# Through-plane conductivity of a plated via array: limits and scaling

A square array of straight vias, pitch $p$, runs through a board of thickness $H$. Each via has outer diameter $D$ and a metal wall of thickness $t$, with $0<t\le D/2$ and $D\le p$. The metal has conductivity $k_m$; core and board both have $k_d$. The conductivities are constant and isotropic, the state is steady and free of heat sources, and each face has a uniform temperature.

## Result

Let $z$ run from the hot face to the cold one, with temperature difference $\Delta T$. The field $T=T_{\rm hot}-\Delta T\,z/H$ solves the heat equation in each material. It is continuous at the via walls and sends no heat across them or across the cell sides, so it is the solution. The flux density is therefore $k\,\Delta T/H$ with the local $k$, and $k_z$ is the area average of $k$. The metal area per cell is

$$\frac{\pi}{4}\left[D^2-(D-2t)^2\right]=\pi t(D-t).$$

With the metal fraction $f=\pi t(D-t)/p^2$,

$$k_z=k_d+(k_m-k_d)\,\frac{\pi t(D-t)}{p^2}.$$

## Dimensional analysis

The seven quantities $k_z,k_m,k_d,D,t,p,H$ involve two independent dimensions, conductivity and length, which leaves five groups. The linear field removes $H/p$. With $\kappa=k_m/k_d$,

$$\frac{k_z}{k_d}=1+(\kappa-1)f,\qquad f=\pi\left(\frac{D}{p}\right)^2\frac{t}{D}\left(1-\frac{t}{D}\right).$$

Scaling all lengths together leaves $k_z$ unchanged.

## Regimes

| Regime | Limit with leading correction |
|---|---|
| thin wall, $t\ll D$ | $f=(\pi tD/p^2)(1-t/D)$ |
| nearly filled, core radius $s=D/2-t\ll D$ | $f=(\pi D^2/4p^2)(1-4s^2/D^2)$ |
| smallest diameter, $D=2t+\delta$ | $f=(\pi t^2/p^2)(1+\delta/t)$ |
| wide pitch, $p\gg D$ | $k_z/k_d=1+(\kappa-1)\pi t(D-t)/p^2$ |
| nearly touching, $p=D(1+\epsilon)$ | $f\approx\pi(t/D)(1-t/D)(1-2\epsilon)$ |
| high contrast, $\kappa f\gg1$ | $k_z/k_d=\kappa f\,[1+(1-f)/(\kappa f)]$ |
| poorly conducting wall, $\kappa\ll1$ | $k_z/k_d=(1-f)+\kappa f$ |

The correction is linear in $t/D$ for a thin wall but quadratic in $s/D$ near filling.

## Crossovers

**Wall thickness.** The leading thin-wall and filled forms of $f$ meet at $t=D/4$. There the true $f$ is $3/4$ of their common value.

**Heat path.** Metal and dielectric carry equal heat when $\kappa f=1-f$, so $f=1/(1+\kappa)$. Solving for one length at a time gives

$$p_*=\sqrt{\pi(1+\kappa)\,t(D-t)},\qquad D_*=t+\frac{p^2}{\pi(1+\kappa)t},$$

$$t_*=\frac D2\left[1-\sqrt{1-\frac{4p^2}{\pi(1+\kappa)D^2}}\right].$$

A crossover is reached if its value is real and satisfies $t\le D/2$ and $D\le p$. Metal carries more heat for $p<p_*$, $D>D_*$ or $t>t_*$.

## Numbers for a glass interposer model

Take copper-plated vias with $D=$ 60 µm, $t=$ 8 µm and $p=$ 200 µm. The conductivities are assumed: $k_m=$ 400 W/(m K) and $k_d=$ 1 W/(m K), the latter for glass and core fill alike. The results belong to this model.

| Quantity | Value |
|---|---|
| metal fraction $f$ | 3.27 % |
| $k_z$ | 14.0 W/(m K) |
| $k_z$, leading thin-wall form | 16.0 W/(m K) |
| $k_z$, vias filled with metal | 29.2 W/(m K) |
| heat carried by metal | 93.1 % |
| $p_*$ | 724 µm |
| $t_*$ | 0.534 µm |
| $D_*$ | 12.0 µm |

The leading thin-wall form overstates the metal fraction by the relative amount $t/(D-t)$, here 15.4 %. Since $D_*<2t$, metal carries more heat than dielectric at every allowed diameter for this wall and pitch.

Wall thickness $t$ runs from 0 to $D/2$ in the plot of $k_z$, with $D=$ 60 µm, $p=$ 200 µm, $k_m=$ 400 W/(m K) and $k_d=$ 1 W/(m K) held fixed. The full result follows the thin-wall line at small $t$ and flattens onto the filled-via value at $t=D/2$. The two leading forms meet at $t=D/4=$ 15 µm, where the full result lies below both.

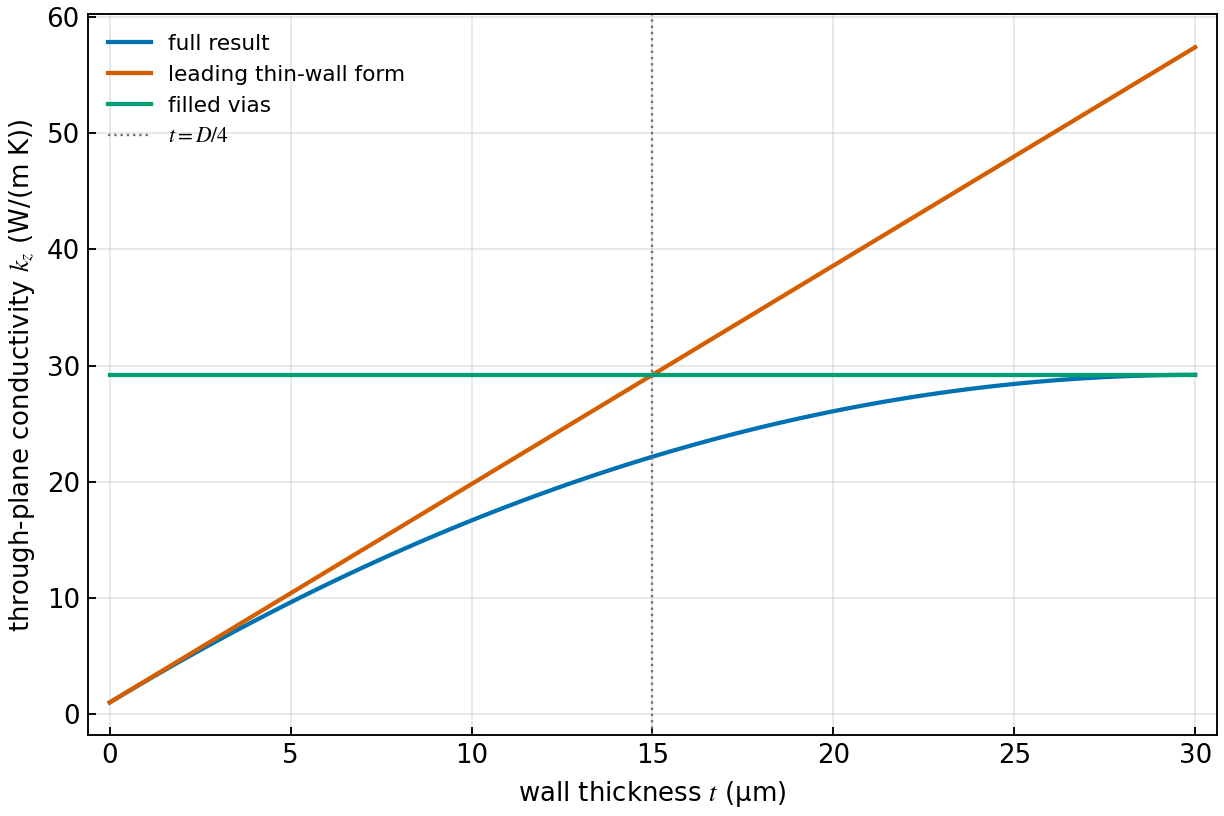

